# Product rule at a collinear saddle: H-H-H and D-H-H

## Statement and conventions

Two isotopologues share one Born-Oppenheimer surface, expanded to second order about the same stationary point. Primes mark the substituted species; $M$ is the total mass and $I$ the moment of inertia about the centre of mass. For a linear molecule the Teller-Redlich rule reads

$$\prod_i\frac{\nu_i'}{\nu_i}=\left(\frac{M'}{M}\right)^{3/2}\frac{I'}{I}\prod_j\left(\frac{m_j}{m_j'}\right)^{3/2}.$$

- The product runs over all vibrations; a degenerate bend counts twice.
- At a first-order saddle it includes the imaginary mode. Both isotopologues have one, the factors $i$ cancel, and moduli may be used.
- For a nonlinear molecule $I'/I$ becomes $(I_A'I_B'I_C'/I_AI_BI_C)^{1/2}$.
- The rule splits by the symmetry species common to both isotopologues. Each species then keeps the factors of its own translations, rotations and atomic displacements.

## Model

Three atoms $m_1,m_2,m_3$ lie on a line with equal bond lengths $d$. Axial displacements are $x_j$, transverse ones in one plane $y_j$. With $r_1=x_2-x_1$, $r_2=x_3-x_2$ and $s=y_1-2y_2+y_3$,

$$V=\tfrac12k(r_1^2+r_2^2)+k_{12}r_1r_2+\tfrac12\kappa s^2,\qquad k_{12}>k>0,\ \kappa>0.$$

The second transverse plane adds an identical $\kappa$ term. Abbreviate $P=m_1m_2m_3$ and $\lambda=(2\pi\nu)^2$.

## Stretches: one 2 × 2 problem

Newton's equations give $\ddot{\mathbf r}=-GF\,\mathbf r$ with

$$G=\begin{pmatrix}\frac1{m_1}+\frac1{m_2}&-\frac1{m_2}\\-\frac1{m_2}&\frac1{m_2}+\frac1{m_3}\end{pmatrix},\qquad F=\begin{pmatrix}k&k_{12}\\k_{12}&k\end{pmatrix}.$$

The eigenvalues solve $\lambda^2-T\lambda+\Delta=0$, where

$$T=k\left(\frac1{m_1}+\frac2{m_2}+\frac1{m_3}\right)-\frac{2k_{12}}{m_2},\qquad \Delta=\det F\,\det G=(k^2-k_{12}^2)\frac{M}{P}.$$

Hence

$$\lambda_\pm=\tfrac12\left(T\pm\sqrt{T^2-4\Delta}\right).$$

Since $\Delta<0$, $\lambda_+>0$ and $\lambda_-<0$ for any positive masses: one real stretch $\nu_s$ and one imaginary mode $\nu^\ddagger$. The force constants cancel from the ratio of products:

$$\frac{\nu_s'}{\nu_s}\frac{|\nu^{\ddagger\prime}|}{|\nu^\ddagger|}=\left(\frac{M'P}{MP'}\right)^{1/2}.$$

This is the rule for species $\Sigma^+$: three axial displacements, one translation, no rotation.

## Bend: one 1 × 1 problem

The forces on the three atoms are $-\kappa s$, $2\kappa s$ and $-\kappa s$, so $\ddot s=-\lambda_bs$ with

$$\lambda_b=\kappa\left(\frac1{m_1}+\frac4{m_2}+\frac1{m_3}\right)=\kappa\,\frac{m_1m_2+m_2m_3+4m_1m_3}{P}.$$

The moment of inertia about the centre of mass is

$$I=\frac{d^2}{M}(m_1m_2+m_2m_3+4m_1m_3).$$

Therefore $\lambda_b=\kappa MI/(d^2P)$ and

$$\frac{\nu_b'}{\nu_b}=\left(\frac{M'I'P}{MIP'}\right)^{1/2}.$$

This is the rule for one component of species $\Pi$: three transverse displacements, one translation, one rotation.

## Comparison with the general statement

Multiply the stretch result by the square of the bend result:

$$\left(\frac{M'P}{MP'}\right)^{1/2}\frac{M'I'P}{MIP'}=\left(\frac{M'}{M}\right)^{3/2}\frac{I'}{I}\left(\frac{P}{P'}\right)^{3/2}.$$

This is the linear-molecule rule, obtained here for arbitrary masses.

For H-H-H → D-H-H set $\rho=m_D/m_H$. Then $M'/M=(\rho+2)/3$, $P'/P=\rho$ and $I'/I=(5\rho+1)/[2(\rho+2)]$, so the full product is

$$\prod_i\frac{\nu_i'}{\nu_i}=\sqrt{\frac{\rho+2}{3\rho}}\;\frac{5\rho+1}{6\rho}.$$

## Numbers

Masses: $m_H$ = 1.00783 amu, $m_D$ = 2.01410 amu. Assumed force constants: $k$ = 100 N/m, $k_{12}$ = 150 N/m, $\kappa$ = 8 N/m. The wavenumbers below belong to this model. For H-H-H the roots reduce to $\lambda_+=(k+k_{12})/m_H$ and $\lambda_-=3(k-k_{12})/m_H$.

| Mode | H-H-H, cm⁻¹ | D-H-H, cm⁻¹ | Ratio D/H |
|---|---:|---:|---:|
| real stretch | 2052 | 1766 | 0.8605 |
| imaginary mode (modulus) | 1589 | 1508 | 0.9490 |
| bend (twice) | 899 | 861 | 0.9575 |

Check by species:

| Product of ratios | From frequencies | From masses and inertia |
|---|---:|---:|
| two stretches | 0.8167 | 0.8167 |
| two bends | 0.9167 | 0.9167 |
| all four modes | 0.7487 | 0.7487 |

Leaving out the imaginary mode would give 0.7889 for the last product, which violates the rule.

## Where the deuterium sits

Put D in the centre instead. H-D-H has the same $M'$ and $P'$ as D-H-H, hence the same stretch product. Its stretches separate by symmetry:

$$\lambda_+=\frac{k+k_{12}}{m_H},\qquad \lambda_-=(k-k_{12})\left(\frac1{m_H}+\frac2{m_D}\right).$$

The real stretch does not change, so the imaginary mode carries the whole ratio, 0.8167. With D at the end, the imaginary mode carries 0.9490 and the real stretch the rest. The product rule fixes the product; the position of the isotope decides how it is shared.

## Consequence for the isotope effect

Take transition-state theory for atom 1 attacking atom 2 of the diatomic 2-3, with labelled atoms, classical harmonic vibrations, classical rotation and no tunnelling correction. The saddle partition function omits the reaction mode. At fixed temperature, by the product rule,

$$Q^\ddagger\propto\frac{M^{3/2}I}{\nu_s\nu_b^2}\propto P^{3/2}|\nu^\ddagger|.$$

The reactant diatomic has reduced mass $\mu$, inertia proportional to $\mu$ and frequency proportional to $\mu^{-1/2}$. With $(m_2+m_3)\mu=m_2m_3$,

$$Q_{\rm react}\propto m_1^{3/2}\,(m_2+m_3)^{3/2}\mu^{3/2}=P^{3/2}.$$

The classical barrier is common to both isotopologues, so the rate constants $k_H$ (all H) and $k_D$ (one D) obey

$$\frac{k_H}{k_D}=\frac{|\nu^\ddagger_H|}{|\nu^\ddagger_D|}.$$

In the model this gives 1.054 for D as the attacking atom and 1.225 for D as the transferred atom. The larger effect marks the transferred position.

The two rate ratios start together at 1, where the substituted atom has the mass of H, and move apart as it becomes heavier. They are plotted against its mass, with $m_D$ treated as a variable, the other two atoms kept as H, and the force constants fixed at $k$ = 100 N/m and $k_{12}$ = 150 N/m. The vertical line marks deuterium, where the curves take the two values just given.

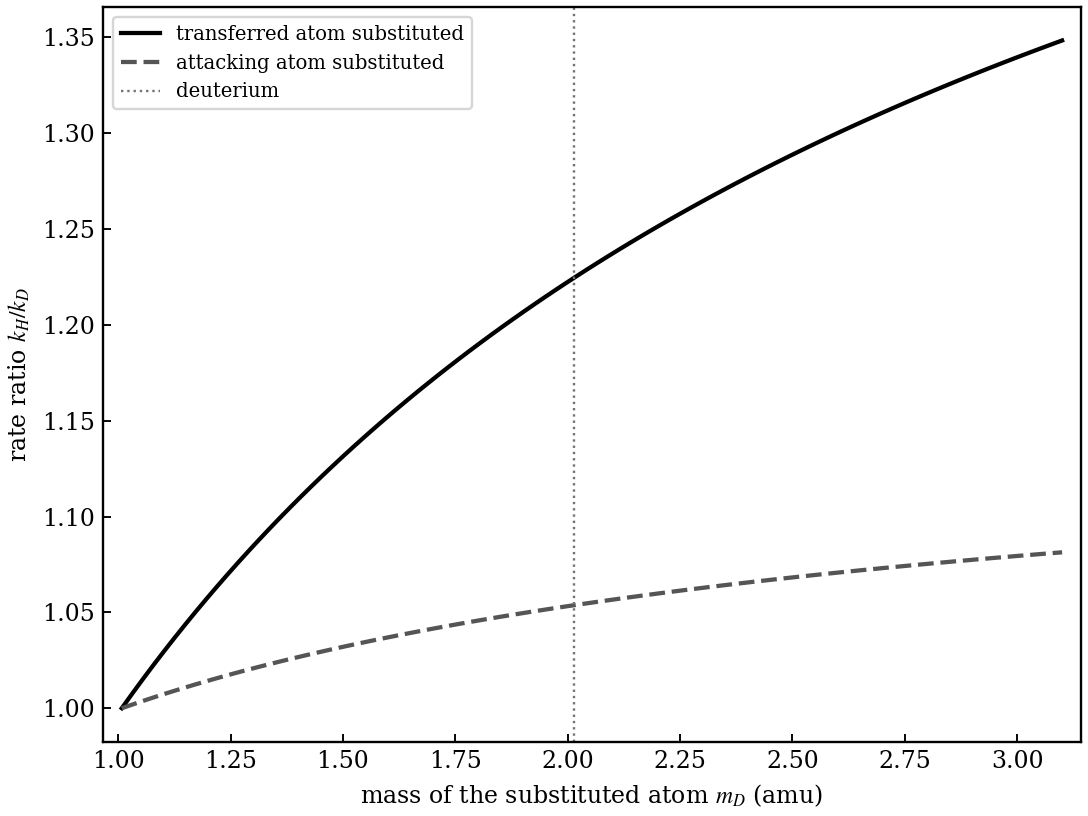

